# Collinear Kohn–Sham equations and total energy

## Premises

**Student:** You want to replace interacting electrons by independent ones moving in two potentials, one for each spin. Which Hamiltonian are we starting from?

**Lecturer:** Take $N$ nonrelativistic electrons with external potential energy $v(\mathbf r)$, in Hartree atomic units: energies in hartree, lengths in bohr. A magnetic field couples to the spins through its component $B_z(\mathbf r)$ along one fixed axis. Transverse components and the coupling to orbital motion are left out. Label the spin by the eigenvalue $\sigma=\pm1$ of the Pauli matrix $\sigma_z$. With a $g$ factor of 2 the electron's moment along $z$ is $-\mu_B\sigma$, so its Zeeman energy is $\sigma b$ with $b=\mu_BB_z$. Then

$$\hat H=\hat T+\hat W+\sum_{i=1}^N\left[v(\mathbf r_i)+\sigma_i\,b(\mathbf r_i)\right],\tag{1}$$

where $\hat T=-\tfrac12\sum_i\nabla_i^2$ and $\hat W=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. A negative $b$ favours $\sigma=+1$.

Since $\hat H$ commutes with the total spin component $S_z$, we can seek the lowest state at fixed electron numbers $N_+$ and $N_-$, and compare the divisions of $N$ afterwards. Call the spin densities $n_\sigma(\mathbf r)$, and put $n=n_++n_-$ and $m=n_+-n_-$. I assume that every minimum below is attained.

## The energy functional

**Student:** The wavefunction depends on $3N$ coordinates. Why should two densities be enough?

**Lecturer:** The last term of (1) has the expectation value $\sum_\sigma\int(v+\sigma b)\,n_\sigma\,d^3r=\int(vn+bm)\,d^3r$, which the densities fix. So sort the normalised antisymmetric wavefunctions by their pair of densities, and carry out the Rayleigh–Ritz minimisation in two stages:

$$F[n_+,n_-]=\min_{\Psi\to n_+,n_-}\langle\Psi|\hat T+\hat W|\Psi\rangle,$$

$$E=\min_{n_+,n_-}\left\{F[n_+,n_-]+\int(vn+bm)\,d^3r\right\}.\tag{2}$$

The outer search runs over pairs with $\int n_\sigma\,d^3r=N_\sigma$. Each wavefunction belongs to one such pair, so the two stages together cover the same set as the original search.

**Student:** That merely hides the many-body problem inside $F$.

**Lecturer:** It does, so we split $F$. Define the noninteracting kinetic energy and the Hartree energy,

$$T_s[n_+,n_-]=\min_{\Psi\to n_+,n_-}\langle\Psi|\hat T|\Psi\rangle,\qquad U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

and define the exchange-correlation energy as the remainder, $E_{xc}=F-T_s-U$. By these definitions the quantity minimised in (2) is

$$E[n_+,n_-]=T_s+\int(vn+bm)\,d^3r+U+E_{xc}.\tag{3}$$

## The Kohn–Sham equations

**Student:** But $T_s$ is itself defined by a search. How can you differentiate it?

**Lecturer:** I will eliminate its derivative, using two further premises.

1. The minimising pair $n_\pm$ is also the pair of densities of a Slater determinant $\Phi$ that is a ground state, at the same $N_\pm$, of independent electrons in some local potentials $w_\sigma(\mathbf r)$.
2. These densities are positive, and $T_s$ and $E_{xc}$ have functional derivatives there for variations that preserve $N_\pm$.

Now vary $n_\sigma$. The two density factors in $U$ contribute equally, which cancels the $\tfrac12$. Write

$$v_H(\mathbf r)=\frac{\delta U}{\delta n_\sigma(\mathbf r)}=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad v_{xc,\sigma}(\mathbf r)=\frac{\delta E_{xc}}{\delta n_\sigma(\mathbf r)}.$$

With a Lagrange multiplier $\lambda_\sigma$ for each electron number, the minimum of (3) satisfies

$$\frac{\delta T_s}{\delta n_\sigma}+v+\sigma b+v_H+v_{xc,\sigma}=\lambda_\sigma.\tag{4}$$

Next apply the two-stage argument to the independent electrons, for which $\hat W$ is absent. It shows that $\Phi$ attains the minimum defining $T_s$, and that the same densities minimise $T_s+\sum_\sigma\int w_\sigma n_\sigma\,d^3r$. Hence

$$\frac{\delta T_s}{\delta n_\sigma}+w_\sigma=\lambda'_\sigma.\tag{5}$$

Subtracting (5) from (4) removes the derivative of $T_s$ and determines $w_\sigma$ up to a constant for each spin.

**Student:** Two undetermined constants? A relative shift of the spin potentials looks like a magnetic field to me.

**Lecturer:** It is a uniform one. At fixed $N_\pm$ it adds a constant to the Hamiltonian and changes no orbital. We may therefore drop both constants, and we call the resulting potential $v_{s,\sigma}$:

$$\boxed{v_{s,\sigma}=v+v_H[n]+v_{xc,\sigma}[n_+,n_-]+\sigma b}\tag{6}$$

A ground-state determinant of independent electrons fills the $N_\sigma$ lowest orthonormal orbitals of each spin, so

$$\boxed{\left(-\tfrac12\nabla^2+v_{s,\sigma}\right)\varphi_{i\sigma}=\varepsilon_{i\sigma}\varphi_{i\sigma},\qquad n_\sigma=\sum_{i=1}^{N_\sigma}|\varphi_{i\sigma}|^2}\tag{7}$$

These are the collinear Kohn–Sham equations. The densities that come out of (7) must equal those that go into (6), and the two spins are coupled through $v_H$ and $v_{xc,\sigma}$.

**Student:** Equation (4) says that the energy is stationary. A self-consistent solution need not be the minimum.

**Lecturer:** Correct. By (2), each solution gives a value of (3) at or above the ground-state energy, and by the premises the ground-state densities are among the solutions. So we take the solution of lowest energy, comparing the divisions of $N$ as well.

**Student:** Is $b$ then the whole difference between the two potentials?

**Lecturer:** No. Change variables through $n_\sigma=(n+\sigma m)/2$. The chain rule gives

$$v_{xc}\equiv\left.\frac{\delta E_{xc}}{\delta n}\right|_m=\frac{v_{xc,+}+v_{xc,-}}2,\qquad b_{xc}\equiv\left.\frac{\delta E_{xc}}{\delta m}\right|_n=\frac{v_{xc,+}-v_{xc,-}}2.$$

Adding and subtracting these,

$$v_{xc,\sigma}=v_{xc}+\sigma b_{xc},\qquad v_{s,\sigma}=v+v_H+v_{xc}+\sigma\,(b+b_{xc}).\tag{8}$$

The independent electrons thus feel the effective Zeeman field $b+b_{xc}$.

## The total energy

**Student:** If they are independent, their energy is the sum of the occupied eigenvalues. Why isn't that the answer?

**Lecturer:** That sum is the energy of the auxiliary system, and we want (3). Multiply the eigenvalue equation in (7) by $\varphi_{i\sigma}^*$, integrate, and sum over occupied orbitals. Because $\Phi$ attains $T_s$,

$$\sum_{i\sigma}\varepsilon_{i\sigma}=T_s+\sum_\sigma\int v_{s,\sigma}n_\sigma\,d^3r.$$

Insert (6) and use $\int v_Hn\,d^3r=2U$:

$$\sum_{i\sigma}\varepsilon_{i\sigma}=T_s+\int(vn+bm)\,d^3r+2U+\sum_\sigma\int v_{xc,\sigma}n_\sigma\,d^3r.$$

The sum counts the Hartree energy twice, and it contains an integral of the exchange-correlation potential in place of $E_{xc}$. Solve for the first two terms on the right and substitute them in (3):

$$\boxed{E=\sum_{i\sigma}\varepsilon_{i\sigma}-U[n]-\sum_\sigma\int v_{xc,\sigma}n_\sigma\,d^3r+E_{xc}[n_+,n_-]}\tag{9}$$

**Student:** The field has disappeared. And your arbitrary constants shift the eigenvalues, so they seem to shift $E$.

**Lecturer:** The Zeeman energy sits in the eigenvalue sum, counted once, as (3) requires. As for the constants, adding $C_\sigma$ to $v_{xc,\sigma}$ raises the eigenvalue sum by $\sum_\sigma C_\sigma N_\sigma$ and raises the subtracted integral by the same amount. So $E$ is unchanged. Equations (6) to (9) hold for the Hamiltonian (1) under premises 1 and 2. If a model replaces $E_{xc}$, the same steps under the same premises give the minimum of the model functional.

## Local spin-density exchange

**Student:** Then give me a model explicit enough to differentiate.

**Lecturer:** By the Slater–Condon rules, $\langle\Phi|\hat W|\Phi\rangle=U+E_x$, with

$$E_x=-\frac12\sum_\sigma\iint\frac{|\rho_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad\rho_\sigma=\sum_i\varphi_{i\sigma}(\mathbf r)\,\varphi_{i\sigma}^*(\mathbf r').$$

The correlation energy is defined as $E_c=E_{xc}-E_x$. In a uniform gas each spin fills a sphere of plane waves of radius $k_\sigma$, so $n_\sigma=k_\sigma^3/6\pi^2$. With $s=|\mathbf r-\mathbf r'|$ and $y=k_\sigma s$, the angular integration leaves

$$\rho_\sigma=\frac1{2\pi^2}\int_0^{k_\sigma}k^2\,\frac{\sin ks}{ks}\,dk=3n_\sigma\frac{j_1(y)}{y},$$

where $j_1=(\sin y-y\cos y)/y^2$. The exchange energy per volume of that spin is

$$e_{x,\sigma}=-\frac12\int_0^\infty4\pi s\,\rho_\sigma^2\,ds=-\frac{18\pi n_\sigma^2}{k_\sigma^2}\int_0^\infty\frac{j_1^2}{y}\,dy.$$

With $j_0=\sin y/y$ we have $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$, so $(j_0^2+j_1^2)'=-4j_1^2/y$. Since $j_0^2+j_1^2$ falls from 1 to 0, the last integral is $\tfrac14$, and

$$e_{x,\sigma}=-\frac{3k_\sigma}{4\pi}\,n_\sigma=-\frac34\left(\frac6\pi\right)^{1/3}n_\sigma^{4/3}.$$

The local spin-density approximation (LSDA) uses this expression at each point, $E_x^{\rm LSDA}=\sum_\sigma\int e_{x,\sigma}(n_\sigma(\mathbf r))\,d^3r$.

**Student:** So the potential is the exchange energy per electron, $-3k_\sigma/4\pi$?

**Lecturer:** No, because $k_\sigma$ also changes with $n_\sigma$. Differentiating $n_\sigma^{4/3}$ supplies a factor $\tfrac43$:

$$\boxed{v_{x,\sigma}=-\left(\frac{6n_\sigma}{\pi}\right)^{1/3}=-\frac{k_\sigma}{\pi}}\tag{10}$$

## Partly polarised jellium

**Lecturer:** Take electrons on a rigid, uniform, neutralising background with $n=3/(4\pi r_s^3)$ and $r_s=$ 3, in a given uniform field $b=$ −0.03 hartree. Our model has LSDA exchange, $E_c=0$ and uniform spin densities, in the limit of large volume $V$. With $\zeta=m/n$, the spin fractions and Fermi wavenumbers are

$$x_\sigma=\frac{1+\sigma\zeta}2,\qquad k_\sigma=k_F(1+\sigma\zeta)^{1/3},\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s},$$

which gives $k_F=$ 0.6397 per bohr.

**Student:** Wait. In an infinite system $U/V$ diverges, and (9) subtracts $U$.

**Lecturer:** We must add the background's self-energy $E_{bb}$. Use the kernel $e^{-\kappa s}/s$ in the electrostatic terms and let $\kappa\to0$ afterwards. Its volume integral is $4\pi/\kappa^2$, so $v_H=-v=4\pi n/\kappa^2$ and $U=E_{bb}=2\pi n^2V/\kappa^2$. Thus $v+v_H=0$ in (6), and $E_{bb}$ cancels $-U$ in (9), for each $\kappa$.

The potentials are constant, so plane waves solve (7) and reproduce the uniform densities for any $\zeta$, with

$$\varepsilon_{k\sigma}=\frac{k^2}2-\frac{k_\sigma}\pi+\sigma b.$$

The mean of $k^2/2$ over a Fermi sphere is $3k_\sigma^2/10$. The three remaining terms of (9) give the energy per electron, background included:

$$\mathcal E(\zeta)=\sum_\sigma x_\sigma\left(\frac{3k_\sigma^2}{10}-\frac{k_\sigma}\pi+\sigma b\right)+\sum_\sigma x_\sigma\frac{k_\sigma}\pi-\sum_\sigma x_\sigma\frac{3k_\sigma}{4\pi}.\tag{11}$$

**Student:** If every $\zeta$ is self-consistent, what selects one?

**Lecturer:** The comparison between divisions of $N$. Using $d(x_\sigma k_\sigma^p)/d\zeta=\tfrac\sigma2(1+\tfrac p3)k_\sigma^p$, we find

$$\frac{d\mathcal E}{d\zeta}=\frac{\mu_+-\mu_-}2=f(\zeta)+b,\qquad f=\frac14(k_+-k_-)\left(k_++k_--\frac2\pi\right),\tag{12}$$

where $\mu_\sigma=k_\sigma^2/2-k_\sigma/\pi+\sigma b$ is the highest occupied eigenvalue. At an interior minimum the two spins therefore share one Fermi level.

**Student:** There could be several roots, or full polarisation could lie lower.

**Lecturer:** For $0<\zeta\le1$ put $q=k_++k_-$, which falls monotonically from $2k_F$ to $2^{1/3}k_F=$ 0.8060. That exceeds $2/\pi$, so $f>0$. From $k_+^3+k_-^3=2k_F^3$ we get $(k_+-k_-)^2=(8k_F^3-q^3)/3q$, and hence

$$\frac{d^2\ln f}{dq^2}=-\frac{3q\,(16k_F^3+q^3)}{2(8k_F^3-q^3)^2}+\frac1{2q^2}-\frac1{(q-2/\pi)^2}<0,$$

since the third term outweighs the second. So $f$ has no local minimum between 0 and 1. It starts at $f(0)=0$ and ends at $f(1)=$ 0.0341 hartree, above $|b|$, so it crosses $|b|$ once. For negative $\zeta$, both $f$, which is odd, and $b$ are negative. Hence $\mathcal E$ falls up to that single root and rises beyond it, and the root is the lowest uniform state.

Solving $f(\zeta)+b=0$ gives $\zeta=$ 0.4415, with these values:

| Quantity | $\sigma=+1$ | $\sigma=-1$ |
|---|---|---|
| $x_\sigma$ | 0.7207 | 0.2793 |
| $k_\sigma$ (1/bohr) | 0.7226 | 0.5268 |
| $v_{x,\sigma}$ (hartree) | -0.2300 | -0.1677 |
| $v_{s,\sigma}$ (hartree) | -0.2600 | -0.1377 |
| $\mu_\sigma$ (hartree) | 0.0011 | 0.0011 |

**Student:** How much of that polarisation does the applied field produce unaided?

**Lecturer:** Without exchange the condition is $(k_+^2-k_-^2)/4+b=0$, which gives $\zeta=$ 0.2191. With exchange, (8) gives $v_{xc}=$ -0.1989 hartree and $b_{xc}=$ -0.0312 hartree. This field has the sign of $b$ and so increases the polarisation.

Exchange pulls the curve $f(\zeta)$ well below its counterpart without exchange, $(k_+^2-k_-^2)/4$; the plot shows both at $r_s=$ 3, as the field $-b$ that makes the energy stationary at each $\zeta$. The crossing with the applied $|b|=$ 0.030 hartree therefore moves from $\zeta=$ 0.2191 to 0.4415. Near full polarisation $f$ turns down, but it ends at 0.0341 hartree, still above the line, so there is no second root.

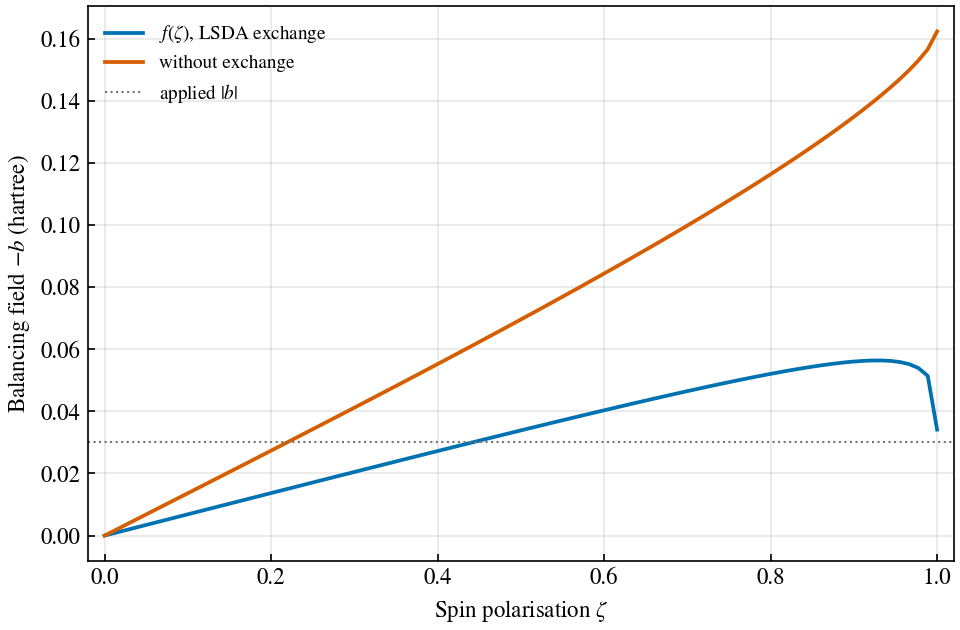

**Student:** And does (9) agree with evaluating (3) directly?

**Lecturer:** Here are both for this model, in hartree per electron, after the electrostatic terms have cancelled:

| From (9) | Value | From (3) | Value |
|---|---|---|---|
| Eigenvalue sum | -0.0897 | Kinetic energy | 0.1362 |
| $-\sum_\sigma\int v_{x,\sigma}n_\sigma\,d^3r$ | 0.2126 | Zeeman energy | -0.0132 |
| Exchange energy | -0.1595 | Exchange energy | -0.1595 |
| Total | -0.0365 | Total | -0.0365 |

The eigenvalue sum lies 0.0532 hartree per electron below the total energy. With the two corrections in (11), both routes give $\mathcal E=$ -0.0365 hartree, or −0.994 eV per electron.